\section{Dangling-bond geometry from hyperfine tensors: limits and scaling}

\subsection{Model and dimensionless groups}

Model the E$'$ centre in silica as one silicon hybrid, holding the unpaired electron, opposite three equivalent oxygen back bonds. The axial hyperfine tensor, in magnetic-field units with an isotropic $g$ factor, has the principal values $A_\parallel=a+2b$ and $A_\perp=a-b$, so
\begin{equation}
a=\frac{A_\parallel+2A_\perp}{3},\qquad b=\frac{A_\parallel-A_\perp}{3}.
\end{equation}
Let $A_s$ and $b_p$ be the values of $a$ and $b$ for a full silicon $s$ or $p$ electron, with signs chosen so that all four constants are positive. If spin density off the atom and core polarisation are neglected, the contact term measures the $s$ weight and the dipolar term the $p$ weight:
\begin{equation}
w_s=\frac{a}{A_s},\qquad w_p=\frac{b}{b_p},\qquad \eta=w_s+w_p\le 1 .
\end{equation}
Here $\eta$ is the localisation. All four constants have the same dimension, so the weights are pure numbers. A common factor in $w_s$ and $w_p$ changes $\eta$ but not
\begin{equation}
\rho=\frac{w_s}{w_p}=\frac{a\,b_p}{b\,A_s},\qquad s=\frac{w_s}{\eta}=\frac{\rho}{1+\rho},
\end{equation}
where $s$ is the normalised $s$ fraction.

Four orthonormal hybrids share one $s$ orbital, so each back hybrid has $s$ fraction $(1-s)/3$. Orthogonality of two back hybrids at angle $\varphi$ requires
\begin{equation}
\frac{1-s}{3}+\frac{2+s}{3}\cos\varphi=0
\quad\Rightarrow\quad
\cos\varphi=-\frac{1-s}{2+s}=-\frac{1}{2+3\rho}.
\end{equation}
With hybrids directed along the bonds, $\varphi$ is the angle between back bonds.

\subsection{Limits and crossovers}

Expanding the arccosine gives
\begin{align}
\varphi&=\frac{2\pi}{3}-\frac{\sqrt3}{2}\,\rho+O(\rho^2), &\rho&\to0,\\
\varphi&=\frac{\pi}{2}+\frac{1}{3\rho}+O(\rho^{-2}), &\rho&\to\infty .
\end{align}
With the other constants fixed, $a\to0$ or $A_s\to\infty$ leads to the planar limit $2\pi/3$, and $b\to0$ or $b_p\to\infty$ to $\pi/2$. The opposite ends are cut off by $\eta\le1$: large $a$ or small $A_s$ stops at $\rho=b_p/b-1$, and large $b$ or small $b_p$ at $\rho=w_s/(1-w_s)$.

The two terms of $2+3\rho$ are equal at $\rho=2/3$, where $s=2/5$ and $\cos\varphi=-1/4$. The localisation,
\begin{equation}
\eta=w_p(1+\rho)=w_s(1+\rho^{-1}),
\end{equation}
crosses from $p$ to $s$ dominance at $\rho=1$.

Since $\eta\le1$ implies $s\ge w_s$, and $\cos\varphi$ rises with $s$, the isotropic constant alone sets a bound:
\begin{equation}
\varphi\le\arccos\left(-\frac{1-w_s}{2+w_s}\right).
\end{equation}

\subsection{Numbers for a 
42 mT isotropic constant}

The isotropic constant is given as $a=42$ mT. Assumed model parameters are $A_s=160$ mT, $b_p=4$ mT and $b=2.2$ mT. They correspond to $A_\parallel=46.4$ mT and $A_\perp=39.8$ mT, and give
\begin{equation}
w_s=0.263,\quad w_p=0.550,\quad \eta=0.812,\quad s=0.323,\quad \rho=0.477.
\end{equation}
The model angle is $\varphi=106.9^\circ$; the bound without $b$ is $109.0^\circ$. The centre lies below the crossover $\rho=2/3$. The two leading forms bracket its angle, with $96.3^\circ$ from small $\rho$ and $130^\circ$ from large $\rho$.

The model angle is compared with the bound without $b$ as $a$ varies, with $A_s=160$ mT, $b_p=4$ mT and $b=2.2$ mT held fixed. The two coincide at $a=0$, separate in between, and meet again at $a=72.0$ mT, where $\eta=1$ and the bound is reached.

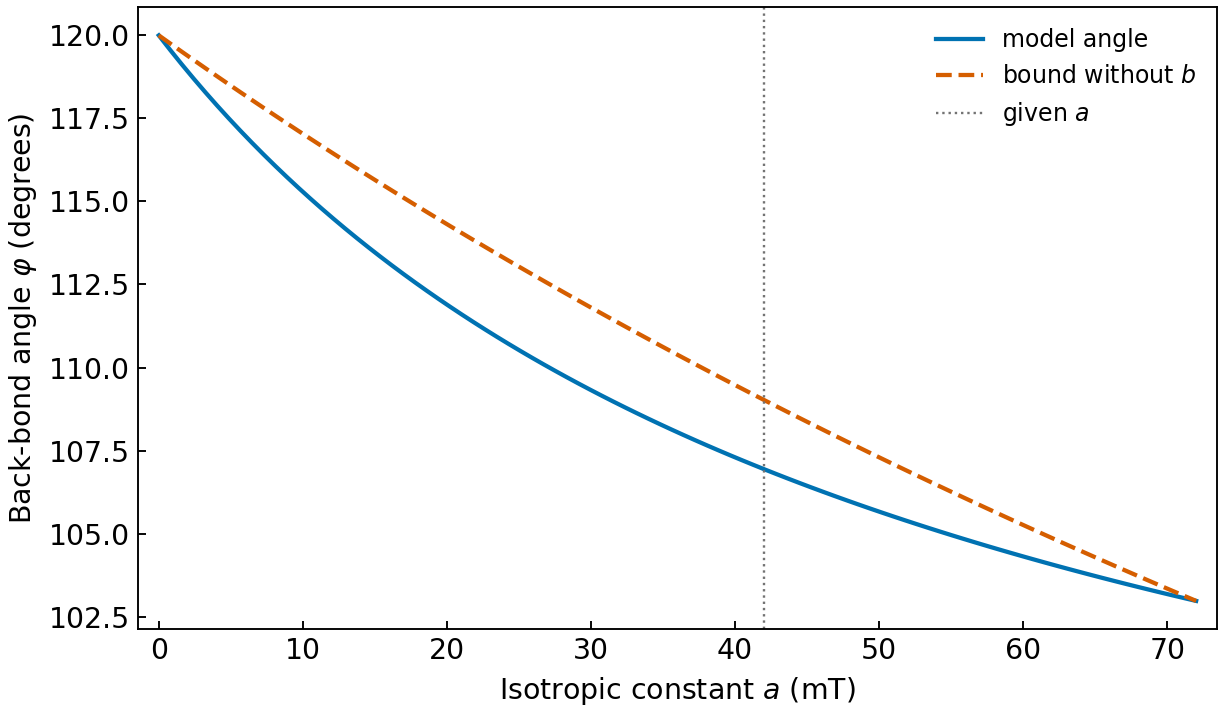

Changing one constant at a time reaches $\rho=2/3$ at these values, all with $\eta<1$:
\begin{center}
\begin{tabular}{lll}
Constant & Crossover & Value (mT)\\ \hline
$a$ & $2bA_s/(3b_p)$ & 58.7\\
$b$ & $3ab_p/(2A_s)$ & 1.57\\
$A_s$ & $3ab_p/(2b)$ & 115\\
$b_p$ & $2bA_s/(3a)$ & 5.59
\end{tabular}
\end{center}